# Lattice height on a capacitor pillar: zero tip deflection and least peak deflection

## The problem and its conventions

A Ru storage-electrode pillar of height $L=$ 800 nm stands clamped at its base. A uniform lateral load $q$ per unit length pushes on its full height. A support lattice at height $a$ holds the pillar there: it stops displacement but leaves rotation free.

**Question.** At which height $a$ does the lattice make the largest deflection found anywhere along the pillar as small as possible?

The premises are these:

- The pillar is a linear elastic rod of uniform bending stiffness $EI$. Slopes are small, and neither shear deformation nor axial force enters.
- The lattice is rigid and acts at a single height.
- Deflection is positive in the direction of the load. "Largest deflection" means largest magnitude.

Write $\xi=x/L$ for the scaled height, $s=a/L$ for the scaled lattice height, and

$$w(x)=D\,f(\xi),\qquad D=\frac{qL^4}{EI}.$$

The function $f$ depends on $s$ alone, so the best $s$ does not depend on load, stiffness or $L$. Deflections in nanometres need a value of $D$. The model takes an assumed tip deflection of 40 nm for the pillar without a lattice. That deflection equals $D/8$, as shown below, so $D=$ 320 nm. The deflections in nanometres are therefore results of this model.

## A wrong attempt

**This attempt is wrong.** One of its five lines introduces an error, which the answer inherits. Look for that line.

**Line 1: the free pillar.** Without a lattice, the load above height $\xi$ bends the pillar with scaled curvature $f''=(1-\xi)^2/2$. The clamp sets $f(0)=f'(0)=0$, so integrating twice gives

$$f(\xi)=\int_0^{\xi}\frac{(1-y)^2}{2}(\xi-y)\,dy=\frac{\xi^2(6-4\xi+\xi^2)}{24}.$$

At the tip this is $1/8$.

**Line 2: the lattice force.** Let the lattice push back with force $\rho\,qL$ at $\xi=s$. This force adds the curvature $-\rho(s-\xi)$ below the lattice and none above it. It reduces the deflection at the lattice by $\rho s^3/3$. Zero displacement there requires

$$\rho=\frac{6-4s+s^2}{8s}.$$

> **Stop and predict.** The same force also pulls back the tip. Does the tip move back by more or by less than the point at the lattice?

By more. Above the lattice the added deflection continues along a straight line with the slope it has at $s$. The tip moves back by $\rho s^2(3-s)/6$, which exceeds $\rho s^3/3$ for $s<1$.

**Line 3: the tip.** Subtracting this from $1/8$ and factoring gives

$$f(1)=\frac18-\frac{s(6-4s+s^2)(3-s)}{48}=\frac{(1-s)\left[6(1-s)^2-s^3\right]}{48}.$$

For a lattice below the tip, $f(1)=0$ requires

$$6(1-s)^2=s^3 .$$

Between 0 and 1 the left side falls from 6 to 0 while the right side rises from 0 to 1. There is one root, $s_0=$ 0.740.

**Line 4: the conclusion about the pillar.** The tip is the free end. With the tip at zero, the deflection is least everywhere along the pillar.

**Line 5: the answer.** The largest deflection is therefore smallest for a lattice at $s_0L=$ 592 nm.

**Wrong answer: $a=$ 592 nm.**

## The symptom

Compare this answer with a lattice at half height, $a=L/2$.

> **Stop and predict.** Look at the point $x=L/2$. Which of the two lattices gives the smaller deflection there?

The half-height lattice holds that very point, so its deflection there is zero. For the lattice at $s_0$, lines 1 and 2 give, for heights below the lattice,

$$f(\xi)=\frac{\xi^2(6-4\xi+\xi^2)}{24}-\rho\,\frac{\xi^2(3s-\xi)}{6}.$$

With $\xi=1/2$ and $s=s_0$ the model deflection is 0.269 nm, which is not zero. The supposedly least deflection is beaten at mid-height by a lattice that line 4 had ruled inferior at every point.

## The faulty line

The fault is in **line 4**. The equation $f(1)=0$ fixes the deflection at one point. It says nothing about whether the pillar bulges between the clamp and the lattice.

The claim in line 4 cannot hold for any lattice height. Choose a point $\xi$ between clamp and tip. A lattice placed at that point makes its deflection zero. A lattice that was least everywhere would therefore need zero deflection at every point, and the pillar would be straight. But a loaded stretch without a support obeys $f''''=1$, which a straight line violates.

The question has to be put in terms of a single number: the peak of $|f|$ over the whole pillar. Line 3 survives as a correct statement about the tip:

- For $s<s_0$ the bracket in $f(1)$ is positive, and the tip bends with the load.
- For $s_0<s<1$ the bracket is negative, and the tip bends against the load.
- At $s=1$ the lattice holds the tip itself.

## The mended derivation

### Step 1: the shape below the lattice

Below the lattice $f''''=1$, so $f$ is a quartic with leading coefficient $1/24$. The clamp supplies a double root at $\xi=0$, and the lattice supplies a root at $\xi=s$. One root $r$ remains:

$$f(\xi)=\frac{\xi^2(s-\xi)(r-\xi)}{24},\qquad 0\le\xi\le s.$$

> **Stop and predict.** Which condition fixes $r$?

The bending moment at the lattice does. The lattice leaves rotation free and so transmits no couple, which makes the moment continuous. The load on the part above gives $f''(s)=(1-s)^2/2$. Differentiating the quartic twice at $\xi=s$ gives

$$\frac{3s^2-2rs}{12}=\frac{(1-s)^2}{2}\quad\Longrightarrow\quad r=6-\frac3s-\frac{3s}{2}.$$

The slope at the lattice follows:

$$\theta=f'(s)=\frac{s^2(s-r)}{24}=\frac{s(5s^2-12s+6)}{48}.$$

### Step 2: the shape above the lattice

The upper part starts at zero deflection with slope $\theta$ and bends as a cantilever of scaled length $1-s$. Its tip deflection is

$$f(1)=\theta(1-s)+\frac{(1-s)^4}{8},$$

which reduces to the expression in line 3. Two routes thus give the same tip deflection.

The curvature above the lattice is $(1-\xi)^2/2\ge0$, so the curve there is convex. Two bounds follow:

- It never rises above the larger of its two end values, $0$ and $f(1)$.
- It never drops below its starting tangent, so $f(\xi)\ge\theta(\xi-s)$.

### Step 3: the bulge below the lattice

The lower part has the same sign throughout, with the load, when $r\ge s$. This condition reads $5s^2-12s+6\le0$, and for $s\le1$ it means

$$s\ge s_1=\frac{6-\sqrt6}{5},$$

which is 0.710. Setting the derivative of the quartic to zero, apart from the root at the clamp, gives

$$4\xi^2-3(s+r)\xi+2sr=0 .$$

For $r\ge s$ the smaller root marks the top of the bulge:

$$\xi_m=\frac{3(s+r)-\sqrt{9(s+r)^2-32sr}}{8},\qquad B(s)=f(\xi_m).$$

> **Stop and predict.** Raise the lattice from $s_1$ towards the tip. Does the bulge $B$ grow or shrink?

It grows. Hold $\xi$ fixed below the lattice. The factor $s-\xi$ increases with $s$. So does $r-\xi$, because $dr/ds=3/s^2-3/2$ is positive for $s\le1$. Both factors are positive, so $f$ grows at each such fixed height, and the maximum grows with it.

### Step 4: two peaks in competition

The tip deflection behaves the opposite way. For $s<s_0$ the factors $1-s$ and $6(1-s)^2-s^3$ are both positive and both fall as $s$ rises. So $f(1)$ falls.

At $s_1$ the tip deflection is $f(1)=$ 8.83 × 10⁻⁴, larger than the bulge $B=$ 6.62 × 10⁻⁴. At $s_0$ the tip deflection is zero while the bulge is positive. Between these heights one quantity falls and the other rises, so they meet once:

$$B(s_*)=f(1)\big|_{s_*},\qquad s_1<s_*<s_0 .$$

The root is $s_*=$ 0.715.

> **Stop and predict.** Why is this crossing the minimum of the peak deflection, and not merely a point where two curves meet?

Move the lattice either way:

- **Lower, $s<s_*$:** the tip deflection alone exceeds its value at $s_*$.
- **Higher, $s_*<s\le1$:** the bulge alone exceeds its value at $s_*$.

In both cases the peak is larger than the common value at $s_*$.

It remains to show that no other point exceeds this common value when the lattice is at $s_*$. Below the lattice, $B$ is the maximum and $f$ is not negative. Above it, convexity limits positive deflections to the tip value. Negative deflections there have magnitude at most $|\theta|(1-s_*)=$ 1.07 × 10⁻⁴, which is below the common value 7.15 × 10⁻⁴.

**Mended answer:** the largest deflection is smallest for a lattice at $a=s_*L=$ 572 nm.

The falling tip deflection meets the growing bulge at $s_*L$; by the time the tip reaches zero at $s_0L$, the bulge has grown further. The curves show both deflections against the lattice height, for the model pillar with $L=$ 800 nm and $D=$ 320 nm held fixed.

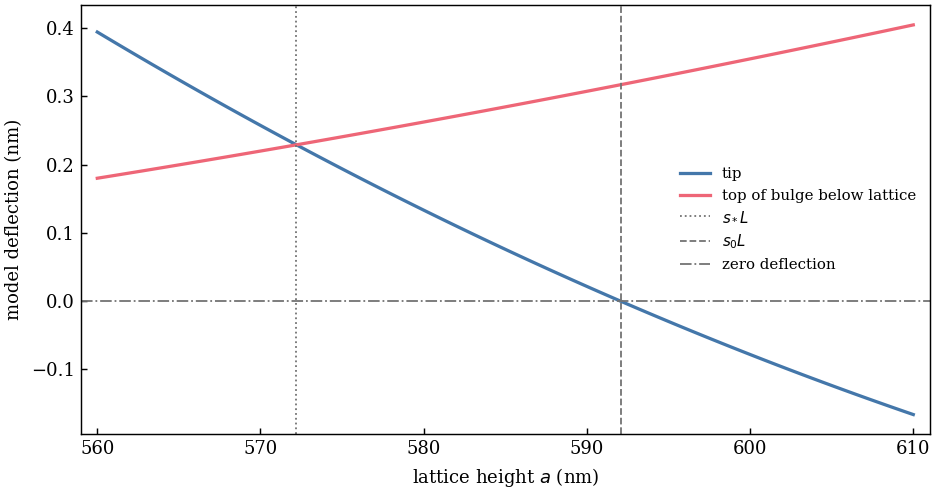

## The size of the error

For the lattice at $s_0$ the peak is the bulge. The tip and the lattice both have zero deflection, so convexity rules out positive values between them. The tangent bound limits the negative ones to 5.71 × 10⁻⁴ in scaled units, below the bulge of 9.90 × 10⁻⁴.

For the half-height lattice $r=-3/4$. The lower part then bulges against the load, and the positive root of the quadratic in step 3 locates its extreme. The slope $\theta$ at the lattice is positive, so the upper part rises steadily and has its largest deflection at the tip.

The model deflections for the pillar of 800 nm are:

| Lattice | Height (nm) | Tip (nm) | Extreme below lattice (nm) | Peak magnitude (nm) |
|---|---|---|---|---|
| Half height | 400 | 4.58 | −0.270 | 4.58 |
| Zero tip deflection (wrong answer) | 592 | 0 | 0.317 | 0.317 |
| Least peak deflection (mended answer) | 572 | 0.229 | 0.229 | 0.229 |

The model gives three comparisons:

1. **Height.** The wrong answer places the lattice 20 nm too high.
2. **Peak deflection.** The peak is 38 % larger than the attainable minimum. This percentage does not depend on the assumed $D$, which cancels in the ratio.
3. **Comparison with half height.** Moving the lattice from half height to $s_0$ divides the peak by 14.5. Moving it to $s_*$ divides the peak by 20.0.

The table also repeats the symptom. Below the lattice, the half-height arrangement has a smaller extreme deflection than the zero-tip arrangement, although its tip moves much further.

## Check yourself

**Problem 1.** A lattice sits at $a=4L/5$. Predict the direction of the tip deflection, then compute it for the model pillar.

*Solution.* Here $6(1-s)^2=6/25$ and $s^3=64/125$. The bracket is $-34/125$, so the tip bends against the load. Then $f(1)=$ −0.00113, and the model tip deflection is −0.363 nm.

**Problem 2.** The load on the pillar doubles. Which entries of the table change?

*Solution.* Within the small-slope premise, $D$ doubles, so each nonzero deflection doubles. The heights $s_0L$ and $s_*L$ stay where they are, because their equations contain $s$ alone.

**Problem 3.** A colleague proposes to test a lattice design by measuring the tip deflection alone. Which of the two designs, $s_0$ or $s_*$, would this test prefer, and is it the one with the smaller peak?

*Solution.* The test prefers $s_0$, where the tip reads zero. The smaller peak belongs to $s_*$, where the tip leans with the load by as much as the lower part bulges. At $s_0$ the tip reads zero although the lower part bulges.